Mean crosstalk between two waveguides with white-noise phase mismatch

The result I want: two lossless waveguides are coupled with strength κ, and their phase mismatch is Gaussian white noise of strength D with D ≫ κ. With all power launched in guide 1, the mean power fraction in guide 2 is

X̄(z) = ½ [1 − exp(−4κ²z/D)].

The growth is quadratic over a first length of order 1/D. It then runs linearly at the rate 2κ²/D and finally levels off at ½. I derive the mean for any D first, take the limit afterwards, and then work out how far single devices scatter about the mean.

1. Premises and conventions

Each guide carries one forward mode with amplitude aⱼ(z), normalised so that |aⱼ|² is power. Fields vary as exp(iωt − iβz). The coupling κ is real, positive and constant along z. The coupled-mode equations are

a₁′ = −iβ₁a₁ − iκa₂,
a₂′ = −iβ₂a₂ − iκa₁,

where a prime means d/dz. At the input a₁ = 1 and a₂ = 0.

The mismatch Δβ = β₁ − β₂ is zero-mean Gaussian white noise:

⟨Δβ(z)Δβ(z′)⟩ = 2D δ(z − z′).

Angle brackets are averages over the ensemble of devices. D has the unit of inverse length, because δ(z − z′) carries one inverse length and the left side carries two.

White noise is awkward as a coefficient, so I work with its integral φ(z) = ∫₀ᶻ Δβ ds. Over a section from s to z the increment φ(z) − φ(s) is Gaussian with mean zero. Its variance is the double integral of 2Dδ over that section, which is 2D(z − s). Increments over sections that don't overlap are independent. So φ is a Brownian path, which is continuous.

I take the fast phases out by writing aⱼ = bⱼ exp(−i∫₀ᶻβⱼ ds). Then

b₁′ = −iκ e^{iφ} b₂,
b₂′ = −iκ e^{−iφ} b₁.     (1)

The coefficients are now continuous functions of z, so the ordinary product rule holds. The common part of β₁ and β₂ has dropped out.

2. Equations for power and coherence

I define

w = |b₁|² − |b₂|²,
P = 2b₁b₂*,
p = e^{−iφ}P = u + iv.

From (1), |b₁|² + |b₂|² keeps its initial value 1. The crosstalk of one device is therefore X = |b₂|² = (1 − w)/2. Also |p|² + w² = (|b₁|² + |b₂|²)² = 1, so w and p are bounded by 1 in magnitude.

For the power difference, (1) gives

(|b₁|²)′ = 2 Re(−iκe^{iφ}b₁*b₂) = 2κ Im(e^{iφ}b₁*b₂) = −κv,

because e^{iφ}b₁*b₂ = p*/2. Power conservation gives (|b₂|²)′ = +κv. Hence

w′ = −2κv.     (2)

For the coherence,

P′ = 2(−iκe^{iφ}|b₂|² + iκe^{iφ}|b₁|²) = 2iκ e^{iφ} w.     (3)

The initial values are w = 1 and P = 0.

3. The averaging rule

I need one rule, and I will use it three times. Let m be an integer, and let F = e^{−imφ}G with G′ = e^{imφ}g. Assume that g(s) is bounded on any finite length and depends on the path φ only up to s. Integrating G′ and multiplying by e^{−imφ(z)} gives

F(z) = e^{−imφ(z)}G(0) + ∫₀ᶻ e^{−im[φ(z)−φ(s)]} g(s) ds.

In the integrand the exponential contains noise from the section s to z alone, while g(s) contains noise from before s. The two factors are independent, so the average of their product is the product of their averages. For a zero-mean Gaussian θ, ⟨e^{−imθ}⟩ = exp(−m²⟨θ²⟩/2), and here ⟨θ²⟩ = 2D(z − s). Therefore

⟨F(z)⟩ = e^{−m²Dz}G(0) + ∫₀ᶻ e^{−m²D(z−s)} ⟨g(s)⟩ ds.     (4)

Differentiating with respect to z gives the equivalent form

⟨F⟩′ = −m²D⟨F⟩ + ⟨g⟩.     (5)

No weak-coupling assumption has entered. The factorisation follows from the independence of the increments.

4. The mean crosstalk for any D

Let W = ⟨w⟩. Equation (3) has the form required by the rule, with F = p, m = 1, g = 2iκw and G(0) = 0. So

⟨p⟩ = 2iκ ∫₀ᶻ e^{−D(z−s)} W(s) ds.

This is purely imaginary, and its imaginary part is ⟨v⟩. Averaging (2) then gives

W′ = −4κ² ∫₀ᶻ e^{−D(z−s)} W(s) ds.     (6)

The mean power exchange remembers the earlier power difference over a length 1/D. One more derivative removes the integral:

W″ + D W′ + 4κ² W = 0, with W(0) = 1 and W′(0) = 0.     (7)

As a check on the factor 4κ², I set D = 0. Then W = cos 2κz and X̄ = sin²κz, the exchange between two matched guides.

For D > 4κ, trying e^{−λz} in (7) gives λ² − Dλ + 4κ² = 0, with the two real decay rates

γ = ½[D − √(D² − 16κ²)],
Γ = ½[D + √(D² − 16κ²)].

The combination that meets both initial conditions is

W = (Γe^{−γz} − γe^{−Γz})/(Γ − γ).     (8)

At z = 0 this is 1, and its derivative there is (−Γγ + γΓ)/(Γ − γ) = 0.

5. The limit D ≫ κ

I use the small parameter ε = 4κ²/D² and the scaled length τ = 4κ²z/D. Then

γz = τ [1 − √(1 − 4ε)]/(2ε).

The square root expands as 1 − 2ε − 2ε² − …, so γz → τ when ε → 0 at fixed τ. In the same limit γ/D → 0 and Γ/D → 1. The weight Γ/(Γ − γ) of the slow term in (8) tends to 1, and the weight γ/(Γ − γ) of the fast term tends to 0. What remains is W → e^{−τ}, and with X̄ = (1 − W)/2

X̄ → ½ [1 − exp(−4κ²z/D)].     (9)

Stronger noise slows the transfer, since D stands in the denominator of the rate. The end value ½ doesn't depend on D.

6. How the growth starts

The slope of (9) at z = 0 is 2κ²/D, but (7) has W′(0) = 0. I want to know where the linear law begins. From (6),

X̄′ = 2κ² ∫₀ᶻ e^{−D(z−s)} W(s) ds.     (10)

Since W ≤ 1, the slope obeys X̄′ ≤ 2κ²(1 − e^{−Dz})/D. It therefore stays below 2κ²/D at every z. Integration gives an upper bound:

X̄ ≤ Y, where Y = (2κ²/D²)(Dz − 1 + e^{−Dz}).     (11)

For a lower bound I insert W = 1 − 2X̄ in (10) and subtract the result from Y′:

Y′ − X̄′ = 4κ² ∫₀ᶻ e^{−D(z−s)} X̄(s) ds.

By (11), X̄(s) ≤ 2κ²s/D ≤ 2κ²z/D, and the exponential integrates to less than 1/D. The right side is thus at most 8κ⁴z/D². Integrating once more,

Y − (2κ²z/D)² ≤ X̄ ≤ Y.     (12)

Two regimes can be read off:

– For Dz ≪ 1, the expansion of Y begins with κ²z². The start is quadratic, and D is absent from its leading term.

– For z > 0, dividing (12) by 2κ²z/D gives a quotient between 1 − 1/(Dz) − 2κ²z/D and 1. So X̄ follows 2κ²z/D when 1/D ≪ z ≪ D/(2κ²). Such a range exists because D ≫ κ.

Once e^{−Dz} has died out, Y = (2κ²/D)(z − 1/D). The quadratic start leaves a lasting delay of 1/D in the linear law.

7. Does each device equalise?

A mean of ½ could come from devices that all split evenly or from devices that scatter widely. The second moment decides. I define

A = ⟨w²⟩,
B = ⟨wv⟩,
Q = ⟨u² − v²⟩ = Re⟨p²⟩.

From (2), A′ = ⟨2ww′⟩ = −4κB.

For B I apply rule (5) to F = wp with m = 1. The product rule gives (wP)′ = e^{iφ}(−2κvp + 2iκw²). The imaginary part of the averaged equation is

B′ = −DB + 2κA − 2κ⟨v²⟩.

For Q I apply the rule to F = p² with m = 2. Here (P²)′ = 2PP′ = e^{2iφ}·4iκwp, whose bracketed part 4iκwp has the real part −4κwv. So

Q′ = −4DQ − 4κB.

Because u² + v² + w² = 1, ⟨v²⟩ = (1 − A − Q)/2. With a = A − 1/3 the system closes:

a′ = −4κB,
B′ = 3κa − DB + κQ,
Q′ = −4κB − 4DQ.     (13)

The initial values are a = 2/3 and B = Q = 0. Solutions e^{λz} require

λ³ + 5Dλ² + (4D² + 16κ²)λ + 48κ²D = 0.     (14)

All coefficients are positive, and 5D(4D² + 16κ²) > 48κ²D. By the Routh–Hurwitz criterion every root has a negative real part for κ, D > 0. Hence A → 1/3. The roots of (7) also have negative real parts, so W → 0. The variance of the crosstalk, (A − W²)/4, tends to 1/12. The devices don't settle at an even split: the equalisation belongs to the ensemble mean.

For D ≫ κ I set λ = 4κ²Λ/D in (14) and divide by 4κ²D:

ε²Λ³ + 5εΛ² + (4 + 4ε)Λ + 12 = 0.

As ε → 0 the root that stays finite is Λ = −3. The matrix of (13), divided by D, tends to a diagonal one with entries 0, −1 and −4, so the initial vector lies along the slow direction in the limit. Thus A → 1/3 + (2/3)e^{−3τ}, and

Var X → ¼ [1/3 + (2/3)e^{−3τ} − e^{−2τ}].     (15)

For small τ the bracket expands to τ², so the standard deviation is τ/2. By (9) that equals the mean. In the linear regime the spread between devices is therefore as large as the mean crosstalk itself.

8. Numbers for a pair of phased-array feeds

I take two neighbouring silicon feeds at 1 µm pitch, each 5 mm long, and treat them as an isolated lossless pair. For this model pair I assume κ = 0.5 per mm and D = 10 per mm. Then κ/D = 0.050 and ε = 0.010.

Mean crosstalk at the end of the feeds:

– from (8), without the limit: X̄ = 0.195
– from (9), in the limit D ≫ κ: X̄ = 0.197
– from the linear law 2κ²z/D: 0.250
– for the same κ with no mismatch, sin²κz: 0.358

The limit formula exceeds the full mean by 0.80 percent. The linear law is higher than both, because its slope is 2κ²/D throughout, while the slopes of (8) and (9) are below 2κ²/D for every z > 0.

At which lengths do the limit formula and the linear law describe the mean crosstalk? The plot shows both together with the full mean (8) as functions of the length z, with κ = 0.5 per mm and D = 10 per mm held fixed. Well below 1/D the full mean lies far under both; beyond 1/D the three curves draw together, until (8) and (9) level off at ½ and leave the linear law.

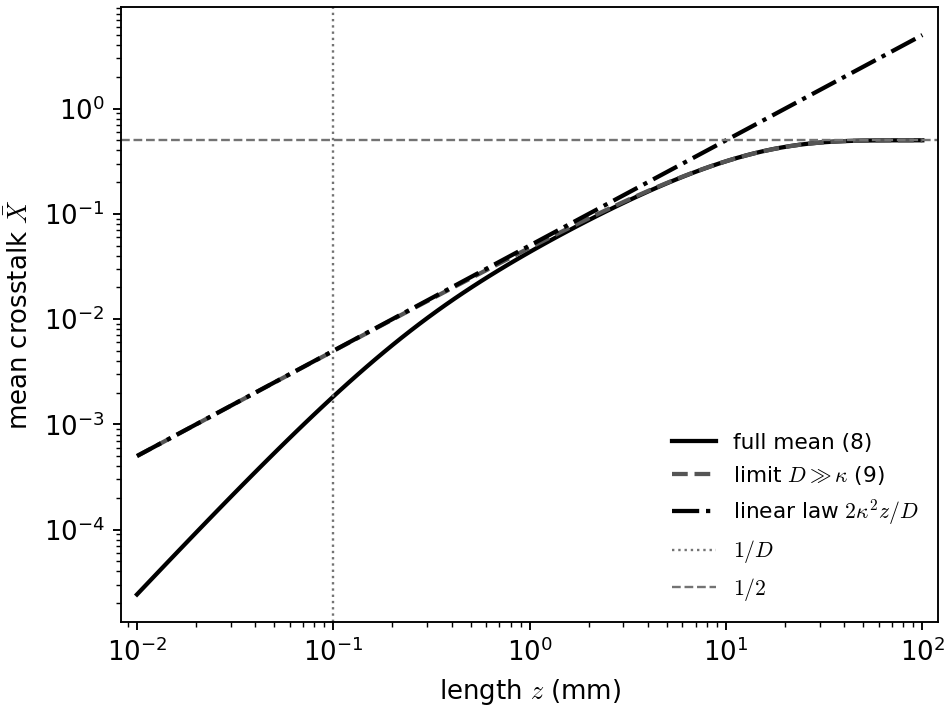

The standard deviation from (13) and (8) is 0.165, which is 0.84 times the mean. A crosstalk budget for these model feeds has to allow for this spread as well as for the mean.

The delay in the start matters for short feeds. By (8) the mean crosstalk reaches 0.01 at a length of 0.296 mm, while the linear law without the delay puts it at 0.200 mm. The difference is 0.0960 mm, to be compared with 1/D = 0.100 mm.

For the full feed length, the model's mean crosstalk is X̄ = 0.195.